# Relaxing a film through its grain boundaries

A metal film of thickness $h$ is bonded to a thick substrate. Its grain boundaries are parallel planes that run from the free surface to the film–substrate interface, at spacing $d$. The goal is the time constant with which the film's stress decays as atoms move between the free surface and these boundaries.

**Axes and signs.** The $x$ axis lies in the film plane, normal to the boundaries. The $y$ axis runs along their traces on the surface. The depth $z$ points down from the free surface, $z=0$, to the interface, $z=h$. Tension is positive. The normal stress on a boundary is $\sigma(z,t)$, and its mean over the thickness is
$$\bar\sigma(t)=\frac1h\int_0^h\sigma(z,t)\,dz .$$

**Premises.**

- The film is linear elastic and isotropic, with Young's modulus $E$ and Poisson ratio $\nu$. Its mean stress along $z$ is zero.
- During relaxation the substrate fixes the length $d$ of each period along $x$ and the strain along $y$. Within a period the interface carries no shear traction, so the mean stress on a boundary equals the mean stress along $x$ in the grain beside it.
- Each boundary opens uniformly: the inserted layer has a thickness $u(t)$ that doesn't depend on $z$. The elastic response is lumped, which means that $u$ is tied to the mean stress $\bar\sigma$, while $\sigma(z,t)$ adjusts at each instant to the uniform opening rate.
- Atoms move along the grain boundaries. The free surface is flat and supplies or accepts atoms at a fixed chemical potential. The interface is blocked: no atoms pass through it or along it.

Cover each solution until you have answered the question marked **Predict**.

## Problem 1. What does an opening do to the stress?

A layer of thickness $u$ is inserted into every boundary, with $u\ll d$. Find the change of $\bar\sigma$.

**Predict:** the film can't contract along $y$. Will the stiffness that links $u/d$ to the stress be $E$, or something larger?

**Solution.** A period contains one grain and one boundary. Its total length is fixed, so the inserted layer shortens the grain by $u$, and the elastic strain along $x$ changes by $-u/d$. The strain along $y$ doesn't change. With zero mean stress along $z$, Hooke's law for the changes reads
$$-\frac ud=\frac{\Delta\bar\sigma-\nu\,\Delta\bar\sigma_y}{E},\qquad 0=\frac{\Delta\bar\sigma_y-\nu\,\Delta\bar\sigma}{E}.$$
The second equation gives $\Delta\bar\sigma_y=\nu\,\Delta\bar\sigma$. Substitution into the first gives
$$\Delta\bar\sigma=-M\frac ud,\qquad M=\frac{E}{1-\nu^2}.$$
For $0<\nu<1/2$ the stiffness $M$ is larger than $E$, because the fixed strain along $y$ adds constraint. Differentiating in time,
$$\frac{d\bar\sigma}{dt}=-\frac Md\,\frac{du}{dt}.$$

This is the elastic half of the problem. The other half must say how fast a given stress can drive the opening.

## Problem 2. Which way do the atoms go, and how many?

The boundary is a layer of width $\delta$ with diffusivity $D_b$. Each atom occupies the volume $\Omega$. Find the atomic flux along the boundary in terms of $\sigma(z)$.

**Predict:** the film is in tension and its surface is stress-free. Do atoms flow into the boundary or out of it?

**Solution.** Inserting one atom opens the boundary by the volume $\Omega$, and the normal stress does the work $\sigma\Omega$. Measured from the value at the flat, stress-free surface, the chemical potential of an atom in the boundary is therefore
$$\mu=-\Omega\,\sigma .$$
Tension lowers $\mu$, so atoms flow from the surface into the boundary.

Let $J$ be the number of atoms that pass depth $z$ downward, per unit time and per unit length along $y$. The layer holds $\delta/\Omega$ atoms per unit area of boundary. By the Nernst–Einstein relation, which here defines $D_b$, their mean drift velocity is $-(D_b/k_BT)\,\partial\mu/\partial z$. Hence
$$J=-\frac{\delta D_b}{\Omega k_BT}\frac{\partial\mu}{\partial z}=\frac{\delta D_b}{k_BT}\frac{\partial\sigma}{\partial z}.$$
Stress that rises with depth draws atoms downward.

## Problem 3. How is the flux shared out along the depth?

The boundary opens at the uniform rate $\dot u=du/dt$, and no atoms cross the interface. Find $J(z)$.

**Predict:** where along the boundary is the traffic heaviest?

**Solution.** Consider the part of the boundary between depth $z$ and the interface. Its inserted volume per unit length along $y$ grows at the rate $\dot u\,(h-z)$. Every atom for this growth enters through depth $z$ and brings the volume $\Omega$. Therefore
$$J(z)=\frac{\dot u\,(h-z)}{\Omega}.$$
For an opening boundary the flux is largest at the free surface, where it feeds the whole depth, and it falls linearly to zero at the interface.

## Problem 4. What stress does this flux require?

Find $\sigma(z)$ and its mean.

**Predict:** sketch $\sigma(z)$ before calculating. Its slope is proportional to $J$. Where is it steepest, where is it flat, and what is its value at $z=0$?

**Solution.** Equating the two expressions for $J$ gives
$$\frac{\partial\sigma}{\partial z}=\frac{k_BT\,\dot u}{\delta D_b\Omega}\,(h-z).$$
At the surface $\mu=0$, so $\sigma(0)=0$. Integration from the surface yields
$$\sigma(z)=\frac{k_BT\,\dot u}{\delta D_b\Omega}\left(hz-\frac{z^2}{2}\right).$$
The curve starts at zero with its steepest slope and becomes flat at the interface. Its mean follows from
$$\frac1h\int_0^h\left(hz-\frac{z^2}{2}\right)dz=\frac{h^2}{2}-\frac{h^2}{6}=\frac{h^2}{3},$$
so that
$$\bar\sigma=\frac{k_BT\,h^2}{3\,\delta D_b\Omega}\,\dot u .$$
The factor 3 in the final result comes from this average. Eliminating $\dot u$ expresses the profile through its mean:
$$\sigma(z)=3\bar\sigma\left(\frac zh-\frac{z^2}{2h^2}\right),\qquad \sigma(h)=\frac32\,\bar\sigma .$$

## Problem 5. Close the loop

Combine the elastic and diffusive halves, starting from a mean stress $\bar\sigma(0)=\sigma_0$.

**Predict:** the opening rate is proportional to the stress, and the stress falls in proportion to the opening. What function of time follows?

**Solution.** Problem 4 gives $\dot u=3\delta D_b\Omega\,\bar\sigma/(k_BTh^2)$. Inserted into the rate equation of Problem 1, this becomes
$$\frac{d\bar\sigma}{dt}=-\frac{3M\delta D_b\Omega}{k_BT\,d\,h^2}\,\bar\sigma .$$
The solution is an exponential decay,
$$\boxed{\;\bar\sigma(t)=\sigma_0\,e^{-t/\tau},\qquad \tau=\frac{k_BT\,d\,h^2}{3M\,\delta D_b\,\Omega},\qquad M=\frac{E}{1-\nu^2}\;}$$

The opening follows from $u=(\sigma_0-\bar\sigma)\,d/M$:
$$u(t)=\frac{\sigma_0d}{M}\left(1-e^{-t/\tau}\right).$$

Each length in $\tau$ has its own origin. One factor $h$ comes from the amount of material that must pass the surface for a given opening, and the other from the distance over which the stress drives it. The factor $d$ appears because widely spaced boundaries must each open further to release the same strain.

The equations are linear in the stress. A film in compression has $\sigma_0<0$ and $u<0$: atoms leave the boundaries for the surface, with the same $\tau$.

## Problem 6. Test your grip on the boundary conditions

(a) Replace the blocked interface by one that holds $\mu=0$ at $z=h$, as the free surface does at $z=0$. How does $\tau$ change?

(b) Return to the blocked interface. The film starts with equal stresses $\sigma_0$ along $x$ and $y$. What stress is left along $y$ after a long time?

**Predict:** for (a), use symmetry before any integral. For (b), decide whether the film ends up stress-free.

**Solution.** (a) Atoms now enter from both ends, and by symmetry none cross the middle depth. Each half of the boundary acts like a blocked boundary of length $h/2$. Since $\tau\propto h^2$, the time constant falls to $\tau/4$.

The integral confirms this. With $\sigma(0)=\sigma(h)=0$ and the same uniform opening rate, the profile is proportional to $(hz-z^2)/2$. Its mean is $h^2/12$ in place of $h^2/3$.

(b) Problem 1 gave $\Delta\bar\sigma_y=\nu\,\Delta\bar\sigma$. Along $x$ the change is $\Delta\bar\sigma=-\sigma_0(1-e^{-t/\tau})$, so
$$\bar\sigma_y(t)=\sigma_0\left[1-\nu\left(1-e^{-t/\tau}\right)\right]\;\longrightarrow\;(1-\nu)\,\sigma_0 .$$
The film doesn't become stress-free. Boundaries normal to $x$ can insert length along $x$, while the strain along $y$ stays locked to the substrate. The decay to zero in Problem 5 thus describes the stress across the boundaries.

## Problem 7. An aluminium film on silicon at 450 K

Apply the result to a model Al film on a thick Si substrate. The film has $h=$ 500 nm and $d=$ 1000 nm. It is cooled to 450 K from an assumed stress-free temperature of 500 K, elastically and before any atoms have moved along the boundaries.

The transport parameters are assumed: $\delta=$ 0.5 nm, $D_b=$ 10⁻¹⁴ m²/s at 450 K, and $\Omega=$ 0.017 nm³. The elastic constants and expansion coefficients are compiled values, which the model carries over to the temperatures used here:

| Quantity | Value | Source |
|---|---|---|
| Al, $C_{11}$ | 106.75 GPa | Blaschke, room temperature |
| Al, $C_{12}$ | 60.41 GPa | Blaschke, room temperature |
| Al, $C_{44}$ | 28.34 GPa | Blaschke, room temperature |
| Al, linear expansion $\alpha_f$ | 23.1 ppm/K | Kaye and Laby Online, 293 K |
| Si, linear expansion $\alpha_s$ | 2.6 ppm/K | Kaye and Laby Online, 293 K |

Find the initial stress, the time constant, and the state after a hold of 120 s.

**Predict:** aluminium has the larger expansion coefficient. Does cooling put the film in tension or in compression, and will its boundaries open or close?

**Solution.**

*Step 1: the modulus.* The result needs isotropic constants. Take a film of randomly oriented grains that share the same strain, which is the Voigt average. Rotations preserve two sums of the stiffness tensor, $C_{iijj}$ and $C_{ijij}$. Equating their cubic and isotropic forms gives
$$3C_{11}+6C_{12}=9\kappa,\qquad 3C_{11}+6C_{44}=3\kappa+10G,$$
and hence
$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$
The bulk modulus is $\kappa=$ 75.9 GPa and the shear modulus is $G=$ 26.3 GPa. From these,
$$E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)},$$
which gives $E=$ 70.7 GPa, $\nu=$ 0.345 and $M=$ 80.2 GPa.

*Step 2: the initial stress.* The thick substrate sets the contraction. On cooling, the free film would shrink more than the substrate allows, so it is stretched equally along $x$ and $y$:
$$\sigma_0=\frac{E}{1-\nu}\,(\alpha_f-\alpha_s)(T_0-T).$$
Here $T_0$ is the stress-free temperature. The result is a tension of 111 MPa. Atoms will flow in from the surface, and the boundaries will open.

*Step 3: the time constant.* Inserting the data into
$$\tau=\frac{k_BT\,d\,h^2}{3M\,\delta D_b\,\Omega}$$
gives $\tau=$ 76.0 s.

**Predict:** before reading the table, estimate which fraction of the stress across the boundaries is left after one $\tau$, and whether the stress along $y$ falls by the same fraction.

*Step 4: the course of relaxation.* The formulas of Problems 5 and 6 give:

| Time | Time in s | $\bar\sigma$ in MPa | $\bar\sigma_y$ in MPa | $u$ in nm |
|---|---|---|---|---|
| $0$ | 0 | 111 | 111 | 0 |
| $\tau$ | 76.0 | 40.7 | 86.4 | 0.871 |
| $2\tau$ | 152 | 15.0 | 77.6 | 1.19 |
| $3\tau$ | 228 | 5.50 | 74.3 | 1.31 |

After the hold of 120 s, the mean stress across the boundaries is 22.8 MPa. At the interface the boundary stress is $3/2$ of this mean, or 34.2 MPa. The mean stress along $y$ is 80.3 MPa, on its way to the limit $(1-\nu)\sigma_0=$ 72.4 MPa.

Does the film lose its stress in both directions? The plot follows the two mean stresses in time at 450 K, for $h=$ 500 nm, $d=$ 1000 nm and the other data of this problem held fixed. Both start from the same tension, but $\bar\sigma$ decays towards zero while $\bar\sigma_y$ levels off at $(1-\nu)\sigma_0$.

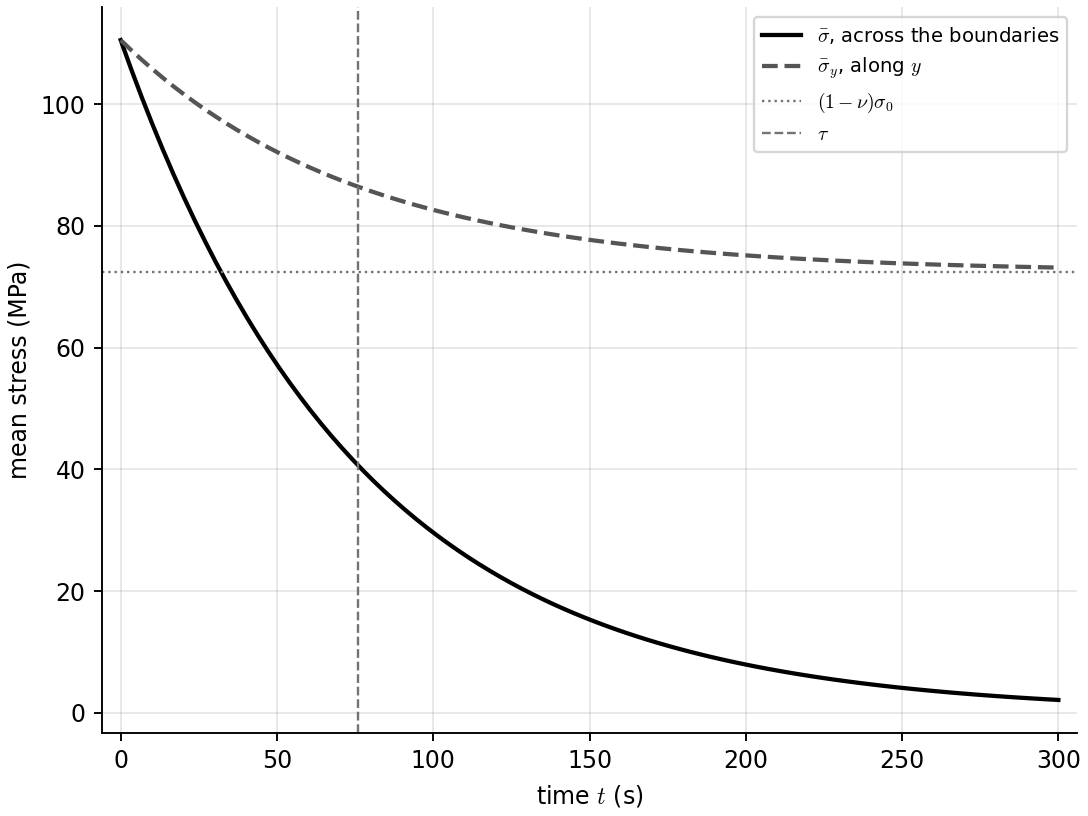

The final opening is $\sigma_0d/M=$ 1.38 nm per boundary. Its ratio to the spacing is $u/d=$ 0.00138, in keeping with the premise $u\ll d$ of Problem 1.

**Predict:** the film is made twice as thick, with the same boundary spacing. What is the new time constant?

Since $\tau\propto h^2$, it is four times as long: 304 s. If the spacing doubles along with the thickness, $\tau\propto d\,h^2$ makes it eight times as long: 608 s. These times belong to the model, because they rest on the assumed $\delta$, $D_b$ and $\Omega$. A diffusivity ten times as large would shorten each of them tenfold.